# How dispersion limits the RF bandwidth of a time-stretch converter

A time-stretch converter writes an electrical signal onto a chirped optical pulse and then disperses the pulse further, so that the signal reaches the photodetector slowed down by a factor $M$. The same dispersion rotates the phase of the modulation sidebands against the carrier and weakens the detected signal. This guide derives the input frequency at which the detected RF power has fallen to one half:

$$f_{3\,\mathrm{dB}}=\sqrt{\frac{M}{8\pi|\beta_2|L_2}},\qquad M=1+\frac{L_2}{L_1}.$$

At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

**Order of the parts.** A short pulse passes a first dispersive element, a Mach–Zehnder modulator, a second dispersive element and a photodetector.

**Field.** The optical field is the real part of $E(t)\,e^{i\omega_0t}$. The envelope and its spectrum are related by

$$E(t)=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\tilde E(\omega)\,e^{i\omega t},$$

where $\omega$ is the angular frequency measured from the carrier $\omega_0$.

**Dispersion.** The elements are linear, with equivalent fibre lengths $L_1$ and $L_2$ and the same group-velocity dispersion $\beta_2\neq0$. Higher-order dispersion is set to zero. Frequency-independent loss and delay are removed from the notation, so $t=0$ marks the pulse centre at every point. Element $j$ then multiplies the spectrum by

$$H_j(\omega)=e^{-iB_j\omega^2/2},\qquad B_j=\beta_2L_j .$$

**Source.** The pulse is Gaussian and unchirped, $\tilde E_0(\omega)=C\,e^{-\tau_0^2\omega^2/2}$, with $\tau_0>0$.

**Modulator.** It is driven in push-pull at quadrature by a tone of frequency $f=\Omega/2\pi$. A maximum of the tone coincides with the pulse centre. The field transmission is $\cos(\pi/4-u)$ with $u=m\cos\Omega t$, and the result is kept to first order in $m$. The value of $m$ does not depend on $f$.

**Detector.** The photocurrent is proportional to $|E|^2$, with a response independent of frequency.

**Bandwidth.** The photocurrent is divided by the photocurrent of the unmodulated pulse. The RF power is proportional to the squared amplitude of the oscillation in this quotient. The 3 dB limit is the lowest input frequency $f$ at which this power is half its value for $f\to0$.

## 2. The stretch factor from group delay

With the sign convention above, a spectral phase $-B\omega^2/2$ gives the group delay

$$\tau_g(\omega)=-\frac{d}{d\omega}\left(-\frac{B\omega^2}{2}\right)=B\omega .$$

The component at $\omega$ therefore crosses the modulator at $t=B_1\omega$.

**Predict:** when does the same component reach the detector?

The delays add, so it arrives at

$$t'=(B_1+B_2)\,\omega=\frac{B_1+B_2}{B_1}\,t=\left(1+\frac{L_2}{L_1}\right)t=Mt .$$

This delay argument gives the time scale: a tone at $f$ should appear at $f/M$. It says nothing about the tone's amplitude, which requires the field.

## 3. The field at the modulator

After the first element the spectrum is

$$\tilde E_1(\omega)=C\,e^{-q_1\omega^2/2},\qquad q_1=\tau_0^2+iB_1 .$$

The modulator's transmission follows from the addition theorem:

$$\cos\left(\frac{\pi}{4}-u\right)=\frac{\cos u+\sin u}{\sqrt2}=\frac{1+u}{\sqrt2}+O(u^2).$$

To first order, the field leaving the modulator is thus

$$\frac{E_1(t)}{\sqrt2}\left[1+\frac m2e^{i\Omega t}+\frac m2e^{-i\Omega t}\right].$$

**Predict:** what does the factor $e^{i\Omega t}$ do to the pulse spectrum?

It shifts the spectrum by $\Omega$. The field therefore consists of three copies of the chirped pulse: a carrier copy and two sideband copies, with spectra $\tilde E_1(\omega\mp\Omega)$. This is double-sideband modulation. Label the sidebands by $\sigma=\pm1$, so that each has the spectrum

$$\frac{m}{2\sqrt2}\,C\,e^{-q_1(\omega-\sigma\Omega)^2/2}.$$

## 4. Through the second element

The second element multiplies every copy by $e^{-iB_2\omega^2/2}$. Define

$$q_2=q_1+iB_2=\tau_0^2+i(B_1+B_2).$$

The exponent of sideband $\sigma$, including the factor $e^{i\omega t}$ of the inverse transform, becomes

$$-\frac{q_1(\omega-\sigma\Omega)^2}{2}-\frac{iB_2\omega^2}{2}+i\omega t
=-\frac{q_2\omega^2}{2}+(\sigma q_1\Omega+it)\,\omega-\frac{q_1\Omega^2}{2}.$$

Because $\mathrm{Re}\,q_2=\tau_0^2>0$, the Gaussian integral converges:

$$\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,e^{-q_2\omega^2/2+p\omega}=\frac{e^{p^2/(2q_2)}}{\sqrt{2\pi q_2}} .$$

Insert $p=\sigma q_1\Omega+it$ and use $\sigma^2=1$:

$$\frac{p^2}{2q_2}-\frac{q_1\Omega^2}{2}
=-\frac{t^2}{2q_2}+i\sigma\frac{q_1}{q_2}\Omega t+\frac{\Omega^2}{2}\left(\frac{q_1^2}{q_2}-q_1\right).$$

**Predict:** simplify the last bracket, using $q_2-q_1=iB_2$.

$$\frac{q_1^2}{q_2}-q_1=-\frac{q_1(q_2-q_1)}{q_2}=-iB_2\frac{q_1}{q_2}.$$

The first term, $-t^2/(2q_2)$, belongs to the carrier copy as well, as setting $\Omega=0$ shows. Let $E_c(t)$ denote the unmodulated field at the detector, including the bias factor $1/\sqrt2$. Adding the two sidebands to the carrier gives

$$E_2(t)=E_c(t)\left[1+m\,\exp\left(-\frac{iB_2\Omega^2}{2}\frac{q_1}{q_2}\right)\cos\left(\frac{q_1}{q_2}\Omega t\right)\right].$$

One complex ratio, $q_1/q_2$, controls both the slowing of the tone and its phase relative to the carrier.

## 5. The short-pulse limit

Since $B_1+B_2=MB_1$, the ratio can be split without approximation:

$$\frac{q_1}{q_2}=\frac1M+\delta,\qquad
\delta=\frac{Mq_1-q_2}{Mq_2}=\frac{(M-1)\tau_0^2}{Mq_2}.$$

**Predict:** which dimensionless quantity must tend to zero for $\delta$ to drop out of the field?

Check both places where $\delta$ enters.

*In the cosine.* The unmodulated intensity is proportional to $|e^{-t^2/(2q_2)}|^2=e^{-t^2\tau_0^2/|q_2|^2}$, so its $1/e$ half-width is $T=|q_2|/\tau_0$. At the position $t=sT$ within the pulse, the extra argument has magnitude

$$|\delta\,\Omega t|=\left(1-\frac1M\right)\Omega\tau_0\,|s| .$$

*In the exponential.* Use $|q_2|\ge M|B_1|$ and $B_2=(M-1)B_1$:

$$\left|\frac{B_2\Omega^2\delta}{2}\right|\le\frac12\left(1-\frac1M\right)^2(\Omega\tau_0)^2 .$$

Both terms vanish for $\Omega\tau_0\to0$ at fixed $s$ and $M$. This is the last premise: the source pulse is short compared with the RF period. The field then becomes

$$E_2(t)=E_c(t)\left[1+m\,e^{-i\varphi}\cos\frac{\Omega t}{M}\right],\qquad
\varphi=\frac{B_2\Omega^2}{2M}=\frac{2\pi^2\beta_2L_2f^2}{M}.$$

The tone appears at $f/M$, in agreement with the delay argument of Section 2. In addition, both sidebands have acquired the common phase $-\varphi$ relative to the carrier.

## 6. Detection

**Predict:** what does the photodetector register if $\varphi=\pi/2$?

Divide the photocurrent by that of the unmodulated pulse:

$$Q(t)=\left|1+m\,e^{-i\varphi}\cos\frac{\Omega t}{M}\right|^2
=1+2m\cos\varphi\,\cos\frac{\Omega t}{M}+O(m^2).$$

For $\varphi=\pi/2$ the first-order oscillation is absent. The bracket in the field is then $1-im\cos(\Omega t/M)$, which to first order is a pure phase modulation, and a detector of $|E|^2$ does not register it.

For general $\varphi$ the oscillation has the amplitude $2m\cos\varphi$. Electrical power goes as the square of the current, and $\varphi\to0$ for $f\to0$. Hence

$$\frac{P(f)}{P(0)}=\cos^2\varphi=\cos^2\left(\frac{2\pi^2\beta_2L_2f^2}{M}\right).$$

## 7. The half-power frequency

**Predict:** is the limit reached at $|\varphi|=\pi/4$ or at $|\varphi|=\pi/3$?

The angle $\pi/3$ halves the current amplitude, which leaves one quarter of the power. The definition asks for half the power, so $\cos^2\varphi=1/2$. As $f$ rises from zero, $|\varphi|$ grows as $f^2$, and $\cos^2\varphi$ decreases steadily until $|\varphi|=\pi/2$. The first solution is therefore $|\varphi|=\pi/4$:

$$\frac{2\pi^2|\beta_2|L_2f_{3\,\mathrm{dB}}^2}{M}=\frac\pi4
\quad\Longrightarrow\quad
\boxed{f_{3\,\mathrm{dB}}=\sqrt{\frac{M}{8\pi|\beta_2|L_2}}}$$

This frequency refers to the signal at the modulator. At the detector the same tone has the frequency $f_{3\,\mathrm{dB}}/M$.

## 8. Reading the result

**Compare with an unstretched link.** Replace the pulse by a continuous wave and keep the second element. The carrier sits at $\omega=0$ and the sidebands at $\omega=\pm\Omega$, so both sidebands acquire the phase $-B_2\Omega^2/2$ relative to the carrier. Setting its magnitude to $\pi/4$ gives

$$f_{\mathrm{cw}}=\sqrt{\frac{1}{8\pi|\beta_2|L_2}},\qquad f_{3\,\mathrm{dB}}=\sqrt M\,f_{\mathrm{cw}} .$$

For the same second element, the chirped pulse raises the limit by $\sqrt M$.

**Predict:** what happens to the bandwidth if the two dispersive elements are exchanged?

Write $M=(L_1+L_2)/L_1$ in the result:

$$f_{3\,\mathrm{dB}}^2=\frac{1}{8\pi|\beta_2|}\,\frac{L_1+L_2}{L_1L_2}
=\frac{1}{8\pi|\beta_2|}\left(\frac1{L_1}+\frac1{L_2}\right).$$

The expression is symmetric in $L_1$ and $L_2$. An exchange leaves the bandwidth unchanged, while the stretch becomes $1+L_1/L_2$.

The same form shows the cost of a larger stretch. If $L_1$ is fixed and $L_2$ grows, the bandwidth falls towards the floor $\sqrt{1/(8\pi|\beta_2|L_1)}$ and does not tend to zero.

## 9. Numerical illustration: two chirped gratings

Two chirped gratings provide accumulated dispersions of $\mathcal D_1=$ 100 ps/nm before the modulator and $\mathcal D_2=$ 900 ps/nm after it. Each is modelled as an element with the quadratic phase of Section 1 across the whole pulse spectrum. The assumed centre wavelength is $\lambda=$ 1550 nm.

**Step 1: equivalent lengths.** Take a reference fibre with an assumed dispersion parameter $D=$ 20 ps/(nm km). The length that provides the dispersion $\mathcal D_j$ is $L_j=\mathcal D_j/D$, so

- $L_1=$ 5 km,
- $L_2=$ 45 km.

**Step 2: stretch.**

$$M=1+\frac{L_2}{L_1}=1+\frac{\mathcal D_2}{\mathcal D_1}$$

This gives $M=$ 10.

**Step 3: convert the dispersion.** The parameter $D$ is the derivative of the group delay per length with respect to wavelength. The optical angular frequency is $2\pi c/\lambda$, whose derivative with respect to $\lambda$ is $-2\pi c/\lambda^2$. The chain rule gives

$$D=-\frac{2\pi c}{\lambda^2}\beta_2\quad\Longrightarrow\quad\beta_2=-\frac{\lambda^2D}{2\pi c},$$

which is −25.5 ps²/km for the reference fibre.

**Predict:** does the choice of reference fibre affect the bandwidth?

Insert $|\beta_2|L_2=\lambda^2\mathcal D_2/(2\pi c)$ into the result:

$$f_{3\,\mathrm{dB}}=\frac{1}{2\lambda}\sqrt{\frac{Mc}{\mathcal D_2}} .$$

The parameter $D$ has cancelled. The equivalent lengths depend on the reference fibre, and the bandwidth does not.

**Step 4: bandwidth.** The numbers give

**$f_{3\,\mathrm{dB}}=$ 18.6 GHz at the modulator,**

which arrives at the detector as a tone at 1.86 GHz. A continuous wave through the second grating alone would reach its half-power point at 5.89 GHz.

The half-power frequency of the chirped pulse levels off towards a floor of 17.7 GHz as $\mathcal D_2$ grows, whereas that of the continuous wave keeps falling. Both are plotted against the dispersion $\mathcal D_2$ of the second grating, with $\mathcal D_1=$ 100 ps/nm and $\lambda=$ 1550 nm held fixed.

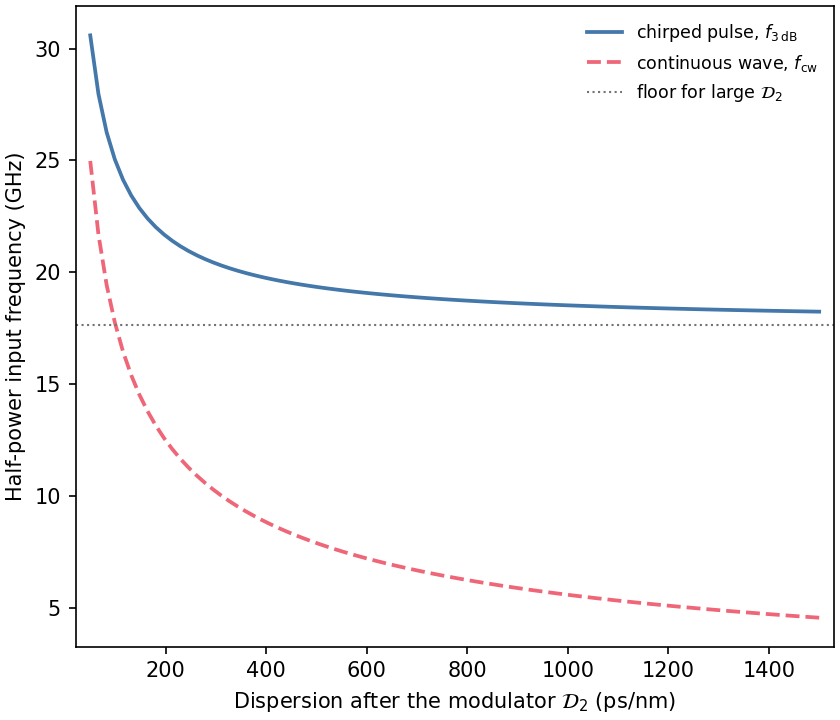

**Step 5: the response around the limit.** Since $|\varphi|$ is proportional to $f^2$, the phase at any frequency is $(\pi/4)(f/f_{3\,\mathrm{dB}})^2$.

| $f/f_{3\,\mathrm{dB}}$ | $f$ in GHz | $\lvert\varphi\rvert$ | $P(f)/P(0)$ |
|---|---|---|---|
| $1/2$ | 9.31 | $\pi/16$ | 0.962 |
| $1$ | 18.6 | $\pi/4$ | $1/2$ |
| $\sqrt2$ | 26.3 | $\pi/2$ | $0$ |

**Step 6: check the short-pulse premise.** For an assumed source pulse with $\tau_0=$ 100 fs, the product $\Omega\tau_0$ at the half-power frequency is 0.0117. The two terms bounded in Section 5 are then

- 0.0105 in the argument of the cosine, at the $1/e$ point $s=1$,
- at most 5.54 × 10⁻⁵ in the exponential.

Keeping the full ratio $q_1/q_2$ instead of $1/M$ gives a relative RF power at the pulse centre of 0.500, in agreement with the half-power condition to the figures shown. For this model of two gratings, the dispersion-limited input bandwidth is 18.6 GHz at a stretch of 10.